Dear Ilse,

In the model used here, the conductivity plateau of suspended graphene at charge neutrality is set by the carriers that charged residues induce in the sheet, and those carriers also screen the residues. The calculation under the heading "The wrong attempt" is wrong: it screens as if the sheet were empty. After it come the symptom, the faulty line, the mended derivation and the size of the error for a model of your current-annealed flake.

MODEL AND CONVENTIONS

The residues left after the anneal are modelled as charges ±e, placed at random and without correlation in a plane at distance d from the graphene. Their number per area is n_i. The bands are E = ±ħvk with fourfold degeneracy (spin and valley), the temperature is zero, and screening is linear. The sheet has vacuum on both sides, so the background dielectric constant is κ = 1. The coupling constant is

r_s = e²/(4πε₀κħv).

I write e for the elementary charge, k = √(πn) for the Fermi wavevector at carrier density n, and ε(q) for the dielectric function of the electrons in the sheet.

The assumed parameters are v = 10⁶ m/s, d = 1 nm, n_i = 2 × 10¹⁰ cm⁻² and a flake length L = 1000 nm. They give r_s = 2.19.

The mean potential shifts the gate voltage of neutrality. The fluctuations about it have the variance

⟨V²⟩ = n_i ∫ d²q/(2π)² [2πr_sħv e^(−qd)/(q ε(q))]²
     = 2πn_i (r_sħv)² ∫ (dq/q) e^(−2qd)/ε(q)².     (1)

The residual density n* is defined by setting the squared Fermi energy equal to this variance:

ħ²v²πn* = ⟨V²⟩.     (2)

The plateau is then taken to be the Boltzmann conductivity at density n*.

THE BOLTZMANN LINE, WHICH IS SOUND

At density n, elastic scattering transfers q = 2k sin(θ/2), which does not exceed 2k. In this range the static random-phase response equals the density of states 2k/(πħv), so ε(q) = 1 + 4kr_s/q. I set d = 0 in this step. The golden rule, with the overlap factor (1 + cos θ)/2 of the Dirac spinors and the transport weight 1 − cos θ, gives

1/τ = n_i k/(2πħ²v) ∫₀^2π dθ [2πr_sħv/(2k sin(θ/2) + 4kr_s)]² (sin²θ)/2.

With σ = (2e²/h) kvτ and u = sin(θ/2), this becomes

σ(n) = (2e²/h) (n/n_i)/G(2r_s),     (3)
G(b) = b² ∫₀¹ du u²√(1 − u²)/(u + b)².

For b > 1 the integral evaluates to

G(b) = b² [π/4 + 3b − 3πb²/2 + b(3b² − 2) arccos(1/b)/√(b² − 1)].

Here b = 2r_s = 4.38, and G = 0.148.

THE WRONG ATTEMPT

What follows is wrong, and its answer should not be used.

"At neutrality the average carrier density is zero. The sheet therefore screens through interband transitions alone, and its dielectric function is the constant

ε(q) = 1 + πr_s/2 for every q.     (W1)

Put this into (1). The integral diverges at small q, but a flake of length L holds no wave longer than L, so start it at q₀ = 2π/L. With E₁(z) = ∫_z^∞ dt e^(−t)/t, equation (2) gives

n_w/n_i = [8r_s²/(2 + πr_s)²] E₁(2q₀d).     (W2)

For the model flake n_w/n_i = 1.85, so n_w = 3.71 × 10¹⁰ cm⁻². Equation (3) then puts the plateau at σ_w = 25.1 e²/h."

That is the wrong answer.

THE SYMPTOM

Double the length of the flake and leave everything else alone. Formula (W2) now gives 29.6 e²/h instead of 25.1 e²/h. For L much larger than d, E₁ gains ln 2 at each doubling, so the predicted conductivity grows without bound as the sheet is enlarged at fixed n_i. The diffusive formula (3) contains no length of the flake. The length came in through the cutoff, and the cutoff was needed because the variance had no limit of its own.

A second check shows where the trouble sits. The wrong density has a Fermi wavevector k_w = √(πn_w), with 2k_w = 68.3 µm⁻¹, while the integral starts at q₀ = 6.28 µm⁻¹. A fraction 0.594 of the integral comes from wavevectors between q₀ and 2k_w. These are the wavelengths that carriers of density n_w would screen as a metal does. The attempt first predicts carriers and then denies them any part in the screening.

THE FAULTY LINE

The faulty line is (W1). Zero average density does not mean zero local density: equation (2) itself fills the puddles with n* carriers. The dielectric function in (1) must be the one at density n*, the same density that enters the Boltzmann line.

THE MENDED DERIVATION

Let k* = √(πn*). In place of (W1) I use the two-piece form

ε(q) = 1 + 4k*r_s/q   for q < 2k*,
ε(q) = 1 + πr_s/2     for q > 2k*.     (4)

The first piece is the response of the puddle carriers. The second keeps the response of the neutral sheet at short wavelengths, which is a premise of the model.

Measure wavevectors in units of 2k*, so that q = 2k*x, and define a = 4k*d = 4d√(πn*). Then 2qd = ax, and the integral in (1) becomes

C₀(r_s, a) = ∫₀¹ dx x e^(−ax)/(x + 2r_s)² + 4E₁(a)/(2 + πr_s)².     (5)

Near x = 0 the first integrand vanishes in proportion to x, where the wrong attempt had 1/x. The divergence has gone, and the flake length with it.

To evaluate the first integral, write b = 2r_s and split x/(x + b)² into 1/(x + b) − b/(x + b)². Let

J = ∫₀¹ dx e^(−ax)/(x + b) = e^(ab) {E₁(ab) − E₁[a(1 + b)]}.

Integration by parts gives

∫₀¹ dx e^(−ax)/(x + b)² = 1/b − e^(−a)/(1 + b) − aJ.

Collecting terms,

C₀(r_s, a) = −1 + 4E₁(a)/(2 + πr_s)² + 2r_s e^(−a)/(1 + 2r_s)
     + (1 + 2r_s a) e^(2r_s a) {E₁(2r_s a) − E₁[a(1 + 2r_s)]}.     (6)

Equation (2) now reads ħ²v²πn* = 2πn_i(r_sħv)² C₀, or

n*/n_i = 2r_s² C₀(r_s, 4d√(πn*)).     (7)

The unknown n* stands on both sides. Both terms of (5) fall as a rises, and their sum falls from infinity at a → 0 to zero at a → ∞, while the left side of (7) rises from zero. There is therefore one solution. With (3), the plateau is

σ_min = (2e²/h) (n*/n_i)/G(2r_s).     (8)

THE NUMBERS FOR THE FLAKE

Solving (7) with the assumed parameters gives n*/n_i = 1.05, hence n* = 2.10 × 10¹⁰ cm⁻². The root-mean-square screened potential energy, equal to the Fermi energy at n*, is 16.9 meV. The plateau is

σ_min = 14.2 e²/h.

The wrong attempt gave 25.1 e²/h, too large by a factor 1.76. Because (3) is linear in the density, the residual density is too large by the same factor.

Two premises can be checked at this solution. The mean free path vτ is 277 nm, shorter than the flake, and k*vτ = 7.11 exceeds one. In the Boltzmann line I set d = 0. Restoring the distance multiplies the integrand of G by e^(−au), which lies between e^(−a) and 1. At fixed n* this raises σ_min by a factor of at most e^a = 1.11.

HOW THE PLATEAU DEPENDS ON THE RESIDUES

The wrong ratio n_w/n_i does not contain n_i, so the wrong plateau is the same for a dirty flake and a clean one. In (7), n_i enters through a. Define s = −(a/C₀) ∂C₀/∂a, which is positive. Taking the logarithmic derivative of (7), with a proportional to √(n*), gives

d ln σ_min/d ln n_i = −s/(2 + s).     (9)

This lies between −1 and 0. For the model flake it is −0.176, so the dependence is weak but present. Three assumed residue densities, with all else unchanged, give:

n_i = 5 × 10⁹ cm⁻²: σ_min = 17.8 e²/h, wrong attempt too large by a factor 1.41
n_i = 2 × 10¹⁰ cm⁻²: σ_min = 14.2 e²/h, wrong attempt too large by a factor 1.76
n_i = 8 × 10¹⁰ cm⁻²: σ_min = 10.9 e²/h, wrong attempt too large by a factor 2.30

From the first line to the last, n_i rises by a factor 16 and σ_min falls by a factor 1.64. The plateau is thus not a universal number in this model: it depends on r_s, on d and, weakly, on n_i.

How does the plateau respond to the residue density in the mended and in the wrong calculation? The plot shows σ_min from (8) beside the wrong plateau for a flake of length 1000 nm and for one twice as long, with v = 10⁶ m/s, d = 1 nm and κ = 1 held fixed. The mended plateau falls slowly as n_i rises, while the wrong one ignores n_i and shifts upward when the flake is lengthened.

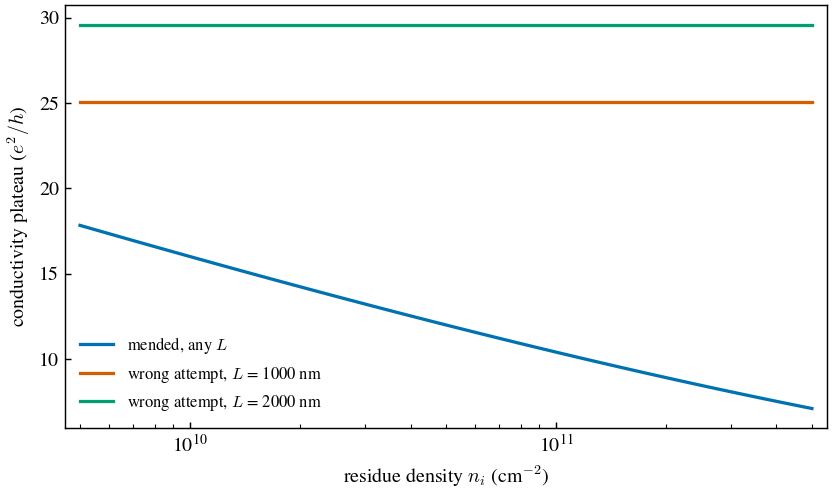

THE OTHER TEMPTING VALUE

Replacing (8) by 4e²/(πh) would be a slip too. That value belongs to a wide ballistic strip without impurities, held at neutrality between heavily doped contacts. A mode of transverse wavevector p crosses a strip of length L with probability 1/cosh²(pL). Summing over modes, with fourfold degeneracy, gives

σ = (4e²/h) L ∫ dp/(2π) 1/cosh²(pL) = 4e²/(πh),

with p running from −∞ to ∞. This is 1.27 e²/h. No residue enters its premises, and for the model flake it is too small by a factor 11.2.

For your flake, then, solve (7) for n* first and put the result into (8). The density that conducts on the plateau is the density that screens.

Yours,
Marten